Dear Clara,

A ripple on a molten resist film dies at a rate set by surface tension, viscosity, film thickness and wavenumber. The seven problems below derive that rate, then the height to which a pinned disc reflows, and finally what a reflow bake does to your imprinted PMMA grating.

CONVENTIONS

The substrate is the plane z = 0 and the film lies above it. Above its glass transition the resist is modelled as an incompressible Newtonian liquid with viscosity η and surface tension γ. It does not slip on the substrate, and the gas above exerts no shear. Inertia, gravity and long-range forces across the film are left out of the model. The pressure p is counted from the gas pressure.

The grating lines run along y, so nothing depends on y. The surface is

z = h + δ(t) cos qx,

with mean thickness h, wavenumber q = 2π/pitch and amplitude δ. I keep terms of first order in δ, which presumes δ ≪ h and qδ ≪ 1. The decay rate Γ is defined by dδ/dt = −Γδ, and k = qh is the dimensionless thickness. The velocity has components u along x and w along z.

PROBLEM 1. The thin film

Find Γ for k ≪ 1.

Solution. Laplace's law gives the pressure under the curved surface. To first order in δ,

p = −γ ∂²(δ cos qx)/∂x² = γq²δ cos qx.

The pressure is high under crests and low under troughs, so it drives liquid from crest to trough. For k ≪ 1 it is uniform across the thickness to leading order, and the horizontal force balance reads

η ∂²u/∂z² = ∂p/∂x.

With u = 0 at z = 0 and ∂u/∂z = 0 at z = h, two integrations give

u = −(1/η)(∂p/∂x)(hz − z²/2).

The integral of hz − z²/2 from 0 to h is h³/3. The flux per unit length of line is therefore

Q = −(h³/3η) ∂p/∂x = (γh³q³δ/3η) sin qx.

Conservation of volume requires (dδ/dt) cos qx = −∂Q/∂x, hence

Γ = γh³q⁴/(3η) for k ≪ 1.

The four powers of q have separate origins: two come from the curvature, one from the pressure gradient and one from the divergence of the flux. Within this limit, halving the pitch at fixed h multiplies the rate by 16.

PROBLEM 2. The flow at any thickness

Drop the condition k ≪ 1. Find the velocity field, up to one overall factor, that satisfies no slip below and zero shear stress above.

Solution. Write ζ = qz, let a prime denote d/dζ, and set

w = W(ζ) cos qx.

Incompressibility, ∂u/∂x + ∂w/∂z = 0, then gives

u = −W′(ζ) sin qx.

The Stokes equations are ∇p = η∇²(u, w). Their x component integrates to

p = ηq (W‴ − W′) cos qx.

The integration constant is zero, because the surface pressure averages to zero along x at first order. Inserting p into the z component leaves

(d²/dζ² − 1)² W = 0.

This equation has four independent solutions: cosh ζ, sinh ζ, ζ cosh ζ and ζ sinh ζ. No slip demands W(0) = W′(0) = 0, which leaves two combinations:

W = A (sinh ζ − ζ cosh ζ) + B ζ sinh ζ.

The shear stress is η(∂u/∂z + ∂w/∂x) = −ηq(W″ + W) sin qx. The flat film at rest carries no stress, so at first order this condition may be imposed at z = h, that is, at ζ = k:

B (cosh k + k sinh k) = A k cosh k.

It is met by

A = C (cosh k + k sinh k),  B = C k cosh k,

where C is a velocity still to be fixed by the surface tension.

PROBLEM 3. The decay rate at any thickness

Fix C from the normal stress at the surface and obtain Γ.

Solution. The liquid pushes outward on its surface with the stress p − 2η ∂w/∂z, and surface tension balances it:

p − 2η ∂w/∂z = γq²δ cos qx at z = h.

With the fields of Problem 2 this becomes

ηq (W‴ − 3W′) = γq²δ at ζ = k.

For the two building blocks, W‴ − 3W′ equals −2 cosh k + 2k sinh k and −2k cosh k respectively. Weighted with A and B they sum to

C [(cosh k + k sinh k)(−2 cosh k + 2k sinh k) − 2k² cosh²k]
= −2(cosh²k + k²) C,

where cosh²k − sinh²k = 1 was used. Therefore

C = −γqδ / [2η (cosh²k + k²)].

The surface moves with the liquid, so dδ/dt = W(k). Inserting A and B, the terms in k² sinh k cosh k cancel and

W(k) = C (sinh k cosh k − k).

The decay rate is

Γ = (γq/2η) S(k),
S(k) = (sinh k cosh k − k) / (cosh²k + k²).

The material enters through γ/η, which is a velocity. The geometry enters through q and S.

PROBLEM 4. Two limits, and which side of them you are on

Recover the thin and the deep limit, and show that both overestimate the rate at every finite k > 0.

Solution. For small k, sinh k cosh k − k = ½ sinh 2k − k starts with 2k³/3, while the denominator tends to 1. So S → 2k³/3 and Γ → γh³q⁴/(3η), in agreement with Problem 1.

For the rest, divide numerator and denominator by cosh²k:

S = N/D,  N = tanh k − k/cosh²k,  D = 1 + k²/cosh²k.

For large k both N and D tend to 1, which gives

Γ → γq/(2η) for k ≫ 1.

The thickness has dropped out of this limit.

Now the bounds. Differentiation gives

dN/dk = 2k tanh k / cosh²k.

For k > 0 we have 0 < tanh k < k and cosh k > 1, so this slope lies between 0 and 2k². Since N(0) = 0, integration yields 0 < N < 2k³/3. Also N < tanh k < 1, and D > 1. Together,

0 < S(k) < 1 and S(k) < 2k³/3.

Every ripple in the model decays, and it decays more slowly than either limiting formula says. The two limits cross where 2k³/3 = 1, at k = 1.14. There the full rate is 0.301 times the value on which both limits agree. If you extract a viscosity from a measured rate with a limiting formula, the result is too high, because the formula must make up for the missing factor.

k = qh is varied in the plot of S(k), drawn on logarithmic axes with the thin limit 2k³/3 and the deep limit 1; no other parameter enters. The full curve follows the thin limit at small k, falls clearly below both limits around their crossing, and approaches the deep limit from below at large k.

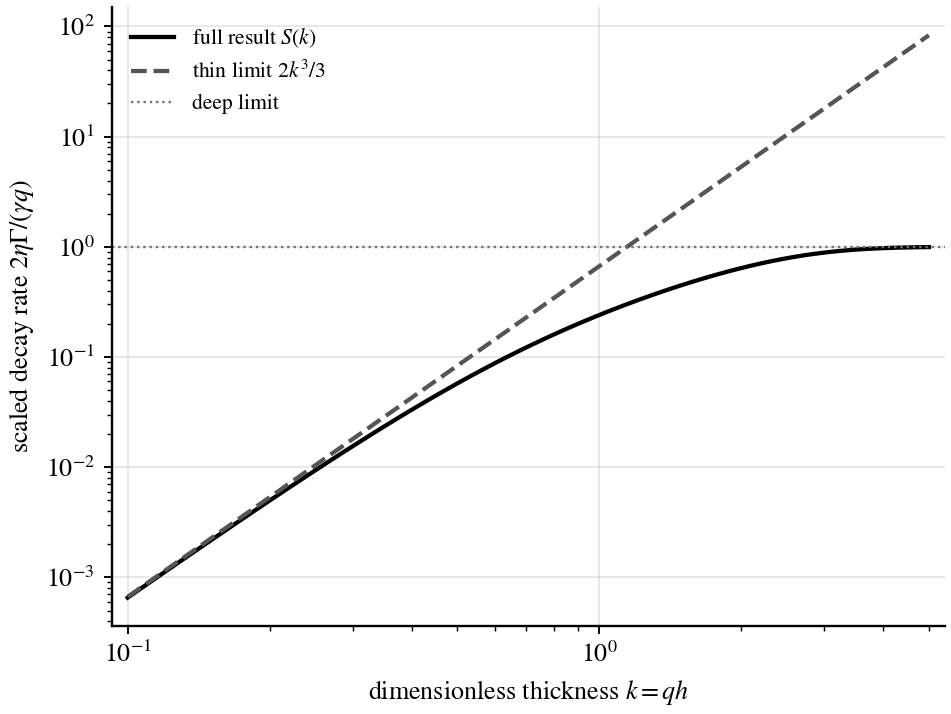

PROBLEM 5. Corners against lines

A grating profile contains the harmonics q and 3q, with amplitudes b₁ and b₃. A bake reduces b₁ to the fraction f of its initial value. What fraction of b₃ remains?

Solution. The first-order equations are linear, so each harmonic decays independently. Their rates are

Γ₁ = (γq/2η) S(k),  Γ₃ = (3γq/2η) S(3k).

If the bake lasts a time t at constant temperature, f = exp(−Γ₁t). The third harmonic retains exp(−Γ₃t), which is

f^m,  m = Γ₃/Γ₁ = 3[S(3k)/S(k)].

Both γ and η have cancelled. The same holds during a temperature ramp with h constant and γ/η a function of time: each logarithm then contains the same integral of γ/η over time, and the ratio of the logarithms is still m.

By Problem 4, m tends to 3 in the deep limit and to 3⁴ in the thin limit. The pair (f, remaining fraction of b₃) therefore tests the flow model without requiring you to know the viscosity.

PROBLEM 6. The pinned disc

A disc of radius a and height t stands on bare substrate. On heating it loses the fraction s of its volume and flows until it rests, while its rim stays pinned at radius a. Find the final height H, assuming an axisymmetric shape with H < a.

Solution. At rest and without gravity, p is uniform in the liquid, so Laplace's law requires constant mean curvature. Let ψ(r) be the downward slope angle of the surface at distance r from the axis. Then

(1/r) d(r sin ψ)/dr = p/γ = 2/R,

with a constant R. Integration gives r sin ψ = r²/R + constant, and the constant vanishes at r = 0. The result sin ψ = r/R describes a sphere of radius R, so the resting shape is a spherical cap.

At depth y below the apex the cap has squared radius 2Ry − y². Setting y = H, where the squared radius is a², gives R = (a²/H + H)/2. The volume is

π ∫ (2Ry − y²) dy from 0 to H = π (RH² − H³/3) = πH (3a² + H²)/6.

Equating it to the remaining volume πa²t(1 − s) gives

H (3a² + H²) = 6a²t (1 − s).

The left side rises with H, so there is one positive root. It satisfies H < a if t(1 − s) < 2a/3, as inserting H = a shows. To find it, set H = 2a sinh θ. The identity 4 sinh³θ + 3 sinh θ = sinh 3θ turns the cubic into sinh 3θ = 3t(1 − s)/a, so

H = 2a sinh[ ⅓ arsinh( 3t(1 − s)/a ) ].

Dropping the positive H³ term shows that H < 2t(1 − s). Neither γ nor η appears: they affect how the disc approaches rest, but not the height at which it rests.

PROBLEM 7. The imprinted PMMA grating

Your grating has a pitch of 400 nm and a mean thickness of 100 nm. Its profile is

z = h + b₁ cos qx − b₃ cos 3qx,

with b₁ = 5 nm and b₃ = 0.5 nm. For the melt I use an assumed surface tension of 0.03 N/m and an assumed viscosity of 10⁷ Pa s at the bake temperature. Beside the grating stands an isolated disc on bare substrate, with radius 200 nm and height 100 nm, and I assume a volume loss of 4 %. This loss is taken to be complete before the flow begins. The grating dimensions are those after the loss, and the disc dimensions are those before it.

(a) How fast does the fundamental decay?
(b) Which bake time keeps 80 % of b₁, and how much of b₃ is then left?
(c) How high is the disc if it is left hot until it rests?

Solution. First the premises. The slope of the profile is at most q(b₁ + 3b₃) = 0.102, and the surface departs from its mean height by at most (b₁ + b₃)/h = 0.0550 of the thickness. I treat both as small and use the first-order theory.

(a) Here k = 2πh/pitch = 1.57, which is neither much less nor much greater than 1, so the full formula is needed. It gives S(k) = 0.480. The three candidate rates are

full formula:  Γ₁ = 0.0113 s⁻¹
thin limit:  γh³q⁴/(3η) = 0.0609 s⁻¹
deep limit:  γq/(2η) = 0.0236 s⁻¹

The thin limit is too fast by a factor of 5.39 and the deep limit by a factor of 2.08, on the side that Problem 4 requires. The amplitude b₁ falls by a factor e in 1/Γ₁ = 88.5 s.

(b) The bake time follows from f = exp(−Γ₁t):

t = ln(1/f)/Γ₁ = 19.7 s.

This time scales with the assumed η/γ. What happens to the third harmonic does not. Its exponent is

m = 3[S(3k)/S(k)] = 6.20,

so the fraction f^m = 25.1 % of b₃ remains. The ratio b₃/b₁ drops from 0.100 to 0.0313: the profile becomes more nearly sinusoidal while most of its fundamental survives. Using the deep limit for both harmonics would have predicted 51.2 % of b₃ remaining, and the thin limit a fraction of 1.41 × 10⁻⁸.

You can also run the calculation backwards. Measure b₁ before and after a bake of known duration t at constant temperature, form f, and obtain

η/γ = q S(k) t / [2 ln(1/f)].

Then compare the remaining fraction of b₃ with f^m. If they disagree, at least one premise of the model fails for your film, and changing the constant value of η/γ cannot repair it.

(c) After the volume loss the disc has the equivalent height t(1 − s) = 96 nm. This is below 2a/3 = 133 nm, so the cap is lower than a hemisphere and Problem 6 applies. The height is

H = 159 nm.

The bound 2t(1 − s) would be 192 nm. The difference comes from the H³ term in the cap volume. At the rim sin ψ = a/R = 2aH/(a² + H²), so the surface meets the substrate at an angle of 76.9°, half of which has the tangent H/a.

The two structures thus answer different questions. The grating's decay gives you η/γ, while the height of the resting disc gives you the volume loss through s = 1 − H(3a² + H²)/(6a²t), without any knowledge of η or γ.

Yours,
Jonas